\section*{Loss and rotation of a glass plate from Cheshire cat data}

\textbf{Student.} I have six photon counts from a Mach--Zehnder interferometer, and I must find how much a glass plate absorbs and how far it turns the polarisation. The weak values put the photon in one arm and its polarisation in the other. Why can't I read the absorption from the first arm alone?

\textbf{Lecturer.} To decide that we need the detector's response, so let us fix the model. The photon has orthonormal path states $|L\rangle,|R\rangle$ and orthonormal linear polarisation states $|H\rangle,|V\rangle$. The first beam splitter and an adjustable phase $\chi$ in arm $R$ prepare $|\psi\rangle$, and the recombining optics send the component along $|\phi\rangle$ to the detector:
\begin{equation}
|\psi\rangle=\frac{\bigl(i|L\rangle+e^{i\chi}|R\rangle\bigr)|H\rangle}{\sqrt2},\qquad
|\phi\rangle=\frac{|L\rangle|H\rangle+|R\rangle|V\rangle}{\sqrt2}.
\end{equation}
The path projectors are $\Pi_L=|L\rangle\langle L|$ and $\Pi_R=|R\rangle\langle R|$. The circular polarisation $\sigma$ has eigenvalues $\pm1$ on $(|H\rangle\pm i|V\rangle)/\sqrt2$, so $\sigma|H\rangle=i|V\rangle$ and $\sigma^2=1$.

The weak value of an operator $A$ is $A_w=\langle\phi|A|\psi\rangle/\langle\phi|\psi\rangle$. Here $\langle\phi|\psi\rangle=i/2$ at every $\chi$. For $\Pi_L$, $\Pi_R$, $\sigma\Pi_L$ and $\sigma\Pi_R$ the numerators are $i/2$, $0$, $0$ and $ie^{i\chi}/2$, hence
\begin{equation}\label{eq:weak}
(\Pi_L)_w=1,\quad(\Pi_R)_w=0,\quad(\sigma\Pi_L)_w=0,\quad(\sigma\Pi_R)_w=e^{i\chi}.
\end{equation}
At $\chi=0$ these are $1,0,0,1$, the pattern called the quantum Cheshire cat.

\textbf{Student.} And what do we assume about the plate and the counts?

\textbf{Lecturer.} Our model plate has three unknown parameters, the same in either arm. It transmits a fraction $T$ of the intensity regardless of polarisation, and we assume that it absorbs all the rest. To the transmitted light it adds a phase $\delta$ and applies the rotation $e^{-i\alpha\sigma/2}$. That rotation takes $|H\rangle$ to $\cos(\alpha/2)|H\rangle+\sin(\alpha/2)|V\rangle$, so the plane of polarisation turns by $\alpha/2$.

The counts are independent Poisson variables with means proportional to the detection probability. Source strength, exposure and detector efficiency are equal in all runs, and there is no background. We write $N$ for the mean count without the plate. Your data, made for the exercise and rounded to the nearest 100 counts, are these:

\begin{center}
\begin{tabular}{lccr}
\hline
Plate & $\chi$ & Symbol & Count\\
\hline
absent & $0$ & $N_0$ & 999300\\
in arm $L$ & $0$ & $N_L$ & 939200\\
in arm $R$ & $0$ & $N_1$ & 1211000\\
in arm $R$ & $\pi/2$ & $N_2$ & 1244600\\
in arm $R$ & $\pi$ & $N_3$ & 833500\\
in arm $R$ & $3\pi/2$ & $N_4$ & 798100\\
\hline
\end{tabular}
\end{center}

\textbf{Student.} With the plate in arm $L$ the count drops by 6.01\%. Since $(\sigma\Pi_L)_w=0$, shouldn't all of that be absorption?

\textbf{Lecturer.} That zero removes the rotation at first order in $\alpha$, and the next order has to be calculated. If an operator $K$ acts between preparation and detection, the amplitude is $\langle\phi|K|\psi\rangle$ and the mean count is $N|K_w|^2$. For $K=e^{-i\alpha A/2}$ with Hermitian $A$ we have $K_w=1-i\alpha A_w/2-\alpha^2(A^2)_w/8+O(\alpha^3)$, and therefore
\begin{equation}\label{eq:second}
|K_w|^2=1+\alpha\,\mathrm{Im}\,A_w+\frac{\alpha^2}{4}\Bigl[|A_w|^2-\mathrm{Re}\,(A^2)_w\Bigr]+O(\alpha^3).
\end{equation}
A rotation in arm $L$ has $A=\sigma\Pi_L$, whose square is $\Pi_L$. Thus $A_w=0$ but $(A^2)_w=1$, and to second order the intensity falls to $1-\alpha^2/4$ of its former value.

\textbf{Student.} How can a rotation act on a polarisation that isn't in that arm?

\textbf{Lecturer.} A weak value can vanish by cancellation. The projectors $\Pi_L(1\pm\sigma)/2$ onto the two circular components in arm $L$ each have the weak value $1/2$, by \eqref{eq:weak}, and $(\sigma\Pi_L)_w$ is their difference. The rotation multiplies these components by $e^{\mp i\alpha/2}$, while arm $R$ contributes $(\Pi_R)_w=0$. So, without any expansion,
\begin{equation}
|K_w|^2=\Bigl|\tfrac12e^{-i\alpha/2}+\tfrac12e^{i\alpha/2}\Bigr|^2=\cos^2\frac{\alpha}{2}.
\end{equation}
The two linear terms cancel, and the two quadratic terms add.

\textbf{Student.} Then your expansion spoils the other arm as well. At $\chi=0$ the weak value of $\sigma\Pi_R$ is real, so a pure rotation gives no linear response there either.

\textbf{Lecturer.} Correct, for a pure rotation at $\chi=0$. For $A=\sigma\Pi_R$ we have $A_w=e^{i\chi}$ and $(A^2)_w=0$, so \eqref{eq:second} becomes $1+\alpha\sin\chi+\alpha^2/4$. Changing $\chi$ brings out a linear term in arm $R$, whereas no choice of $\chi$ does so in arm $L$.

Now take the whole plate in arm $j$. Since $\sigma^2=1$, its operator is
\begin{equation}
K_j=1-\Pi_j+\sqrt T\,e^{i\delta}\Bigl[\cos\frac\alpha2\,\Pi_j-i\sin\frac\alpha2\,\sigma\Pi_j\Bigr].
\end{equation}
The weak value is linear in the operator, so \eqref{eq:weak} gives $(K_L)_w=\sqrt T e^{i\delta}\cos(\alpha/2)$ and $(K_R)_w=1-i\sqrt T\sin(\alpha/2)\,e^{i(\chi+\delta)}$. With the abbreviations
\begin{equation}\label{eq:rb}
r=T\cos^2\frac\alpha2,\qquad b=\sqrt T\sin\frac\alpha2,
\end{equation}
the mean counts are
\begin{equation}\label{eq:counts}
\bar N_L=Nr,\qquad \bar N_R(\chi)=N\bigl[1+b^2+2b\sin(\chi+\delta)\bigr].
\end{equation}
A pure absorber, with $\alpha=0$, gives $NT$ in arm $L$ and leaves the count unchanged in arm $R$, as you expected. But all pairs $(T,\alpha)$ with the same $r$ give the same count in arm $L$, so that arm alone cannot separate loss from rotation.

\textbf{Student.} Can both arms together? The unknown phase $\delta$ has now entered too.

\textbf{Lecturer.} They can, apart from a sign. The replacement $(\alpha,\delta)\to(-\alpha,\delta+\pi)$ leaves \eqref{eq:counts} unchanged, so the data fix the size of the rotation and leave its sense open. We adopt $0<\alpha<\pi$, which makes $b$ positive, and use the same letters for parameters and their estimates. Differences of counts at opposite phases remove the constant term:
\begin{equation}
X=\frac{N_1-N_3}{4N_0}=b\sin\delta,\qquad
Y=\frac{N_2-N_4}{4N_0}=b\cos\delta.
\end{equation}
Then $b=\sqrt{X^2+Y^2}$ and $r=N_L/N_0$, and inverting \eqref{eq:rb} yields
\begin{equation}\label{eq:inverse}
T=r+b^2,\qquad \alpha=2\arctan\frac{b}{\sqrt r}.
\end{equation}
Your counts give $r=0.9399$, $X=0.0944$, $Y=0.1117$ and $b=0.1463$. Both $X$ and $Y$ are positive, so $\delta=\arctan(X/Y)$ modulo $2\pi$.

\textbf{Student.} The correction $b^2$ to my value is just 0.0214. It might drown in the counting noise. And $N_0$ enters both $r$ and $b$, so I can't add their errors in quadrature.

\textbf{Lecturer.} Then we start from the counts, which are independent. Write $\Delta q$ for the deviation of a quantity $q$ from its true value and $u(q)$ for its standard deviation. We linearise in the deviations, which presupposes $u(r)\ll r$ and $u(b)\ll b$. The Poisson variance of a count equals its mean. A rounding error spread uniformly over a step $h$ adds $h^2/12$, which is 0.10\% of the Poisson variance of the smallest count, and we drop it.

Introduce three independent variables,
\begin{equation}
\epsilon=\frac{\Delta N_0}{N},\qquad
\xi=\frac{\Delta N_1-\Delta N_3}{4N},\qquad
\eta=\frac{\Delta N_2-\Delta N_4}{4N}.
\end{equation}
The variance of $\epsilon$ is $1/N$. By \eqref{eq:counts} the means of two counts at opposite phases add to $2N(1+b^2)$, so $\xi$ and $\eta$ each have variance $(1+b^2)/(8N)$. From $\Delta X=\xi-X\epsilon$ and $\Delta Y=\eta-Y\epsilon$ we get $\Delta b$ and $\Delta\delta$, and from $r=N_L/N_0$ we get $\Delta r$:
\begin{equation}\label{eq:dev}
\begin{aligned}
\Delta b&=\xi\sin\delta+\eta\cos\delta-b\epsilon,\\
\Delta\delta&=(\xi\cos\delta-\eta\sin\delta)/b,\\
\Delta r&=\Delta N_L/N-r\epsilon.
\end{aligned}
\end{equation}
Squaring and averaging gives
\begin{equation}\label{eq:var}
u^2(b)=\frac{1+9b^2}{8N},\qquad
u^2(\delta)=\frac{1+b^2}{8Nb^2},\qquad
u^2(r)=\frac{r(1+r)}{N}.
\end{equation}
The shared $\epsilon$ produces the covariance you were worried about, $\mathrm{Cov}(r,b)=rb/N$. With $N_0$ as the estimate of $N$, the relative errors of $r$ and $b$ are 0.14\% and 0.26\%, so the premise of the linearisation is met.

\textbf{Student.} And how does that reach $T$ and $\alpha$?

\textbf{Lecturer.} Differentiate \eqref{eq:inverse}:
\begin{equation}\label{eq:devTa}
\Delta T=\Delta r+2b\,\Delta b,\qquad
\Delta\alpha=\frac1T\Bigl(2\sqrt r\,\Delta b-\frac{b}{\sqrt r}\,\Delta r\Bigr).
\end{equation}
The covariance adds $4rb^2/N$ to $u^2(T)$ and subtracts the same amount from $T^2u^2(\alpha)$. Collecting terms,
\begin{equation}\label{eq:varTa}
\begin{aligned}
u^2(T)&=\frac{r(1+r)+\tfrac12b^2(1+9b^2)+4rb^2}{N},\\
u^2(\alpha)&=\frac{r+2b^2+3rb^2}{2NT^2}.
\end{aligned}
\end{equation}
With errors of one standard deviation, the model plate has
\begin{equation}
\begin{aligned}
T&=0.9613\pm 0.0014,\\
\alpha&=(0.2995\pm 0.0008)\ \mathrm{rad},\\
\delta&=(0.7019\pm 0.0024)\ \mathrm{rad}.
\end{aligned}
\end{equation}
It absorbs 3.87\% of the light, and your reading was too high by 15 times $u(T)$. In the identity $1-r=(1-T)+b^2$, the rotation accounts for 36\% of the drop. That part of the light has been turned into $|L\rangle|V\rangle$, which is orthogonal to $|\phi\rangle$ and misses the detector.

The two arms allow two different curves in the plane of $T$ and $\alpha$, drawn from \eqref{eq:rb} with $r=0.9399$ and $b=0.1463$ held fixed, and these cross only at $T=0.9613$, $\alpha=0.2995$ rad. Your reading is the end of the arm $L$ curve, at $T=r$ and $\alpha=0$, but a more transparent plate with a larger rotation gives the same count. The arm $R$ curve is almost flat, so the fringe nearly fixes $\alpha$ by itself, and arm $L$ then supplies $T$.

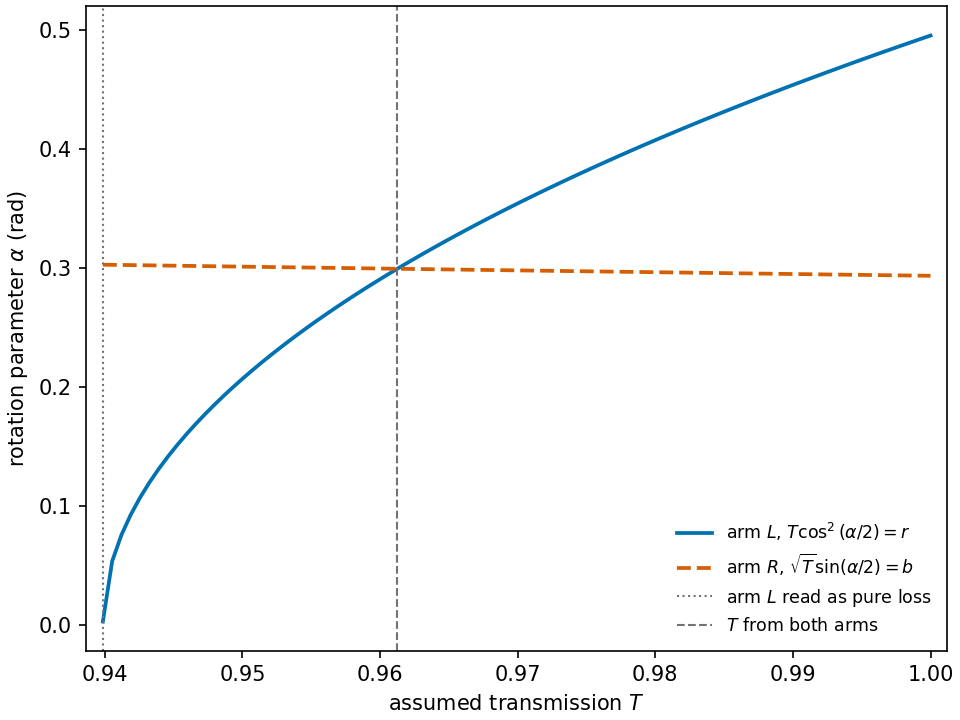

\textbf{Student.} If the second-order response is that visible, I would rather use it to measure $\alpha$. Suppose I knew $T$ without error. Then I could skip arm $R$ and spend all the time on two runs.

\textbf{Lecturer.} Give each of them three times the exposure, so that the total time is the same and $N$ becomes $3N$. From \eqref{eq:rb}, $\partial r/\partial\alpha=-\tfrac12T\sin\alpha$, and with \eqref{eq:var} your error is
\begin{equation}
u_L(\alpha)=\frac{2}{T\sin\alpha}\sqrt{\frac{r(1+r)}{3N}}.
\end{equation}
For this plate it is 0.0055 rad, or 7.3 times the error from the six runs, although those had to determine $T$ as well.

The gap widens as the rotation gets weaker. At leading order in small $\alpha$, \eqref{eq:varTa} gives $u^2(\alpha)=1/(2NT)$, while $u_L^2(\alpha)=4(1+T)/(3NT\alpha^2)$. To reach a small relative error $p$ in $\alpha$, the two methods therefore need
\begin{equation}
N_{\text{six runs}}=\frac{1}{2Tp^2\alpha^2},\qquad
N_{\text{arm }L}=\frac{4(1+T)}{3Tp^2\alpha^4}.
\end{equation}
The vanishing of $(\sigma\Pi_L)_w$ thus costs two further powers of $1/\alpha$ in the number of photons.

\textbf{Student.} All of this trusts your model. Could the data have contradicted it?

\textbf{Lecturer.} Yes. Six counts determine the four unknowns $N,T,\alpha,\delta$ and leave two constraints. By \eqref{eq:counts}, both of the combinations
\begin{equation}
D=\frac{N_1-N_2+N_3-N_4}{4N_0},\qquad
G=\frac{N_1+N_2+N_3+N_4}{4N_0}-1-b^2
\end{equation}
must vanish within their errors. The second compares the phase-averaged rise in arm $R$, a second-order response, with the square of the $b$ found from the fringe.

Adding the four Poisson variances gives $u^2(D)=(1+b^2)/(4N)$. For $G$, equation \eqref{eq:dev} gives
\begin{equation}\label{eq:devG}
\Delta G=\frac{1}{4N}\sum_{k=1}^4\Delta N_k-2b(\xi\sin\delta+\eta\cos\delta)-(1-b^2)\epsilon.
\end{equation}
The first term has covariance $X/(4N)$ with $\xi$ and $Y/(4N)$ with $\eta$, hence $b/(4N)$ with $\xi\sin\delta+\eta\cos\delta$. It follows that
\begin{equation}
u^2(G)=\frac{1+b^2}{4N}+\frac{b^2(1+b^2)}{2N}-\frac{b^2}{N}+\frac{(1-b^2)^2}{N}
=\frac{5-9b^2+6b^4}{4N}.
\end{equation}
Your data give $D=0.00045\pm 0.00051$ and $G=0.0011\pm 0.0011$. Both lie within two standard deviations of zero.

\textbf{Student.} What if the source was brighter during the reference run? Longer counting would not remove that error.

\textbf{Lecturer.} Treat it as a fixed $\epsilon$, with the other counts undisturbed. Equations \eqref{eq:dev} and \eqref{eq:devTa}, with $b\sqrt r=\tfrac12T\sin\alpha$, then give
\begin{equation}
\Delta T=-(r+2b^2)\,\epsilon,\qquad \Delta\alpha=-\tfrac12\epsilon\sin\alpha,\qquad\Delta\delta=0.
\end{equation}
An assumed excess $\epsilon=0.01$ lowers $T$ by 0.0098 and $\alpha$ by 0.0015 rad. By \eqref{eq:devG} it also lowers $G$ by 8.9 times $u(G)$, so the second constraint would expose it.

\textbf{Student.} But neither constraint contains $N_L$. These data don't test the factor $\cos^2(\alpha/2)$ in arm $L$ at all.

\textbf{Lecturer.} They don't, because $N_L$ was spent on finding $T$. The test needs one more measurement, the transmission of the plate outside the interferometer with a detector that accepts both polarisations. If the rotation had no effect in arm $L$, that transmission would be $r=0.9399\pm 0.0014$. With the second-order response included, the prediction is $T=0.9613\pm 0.0014$.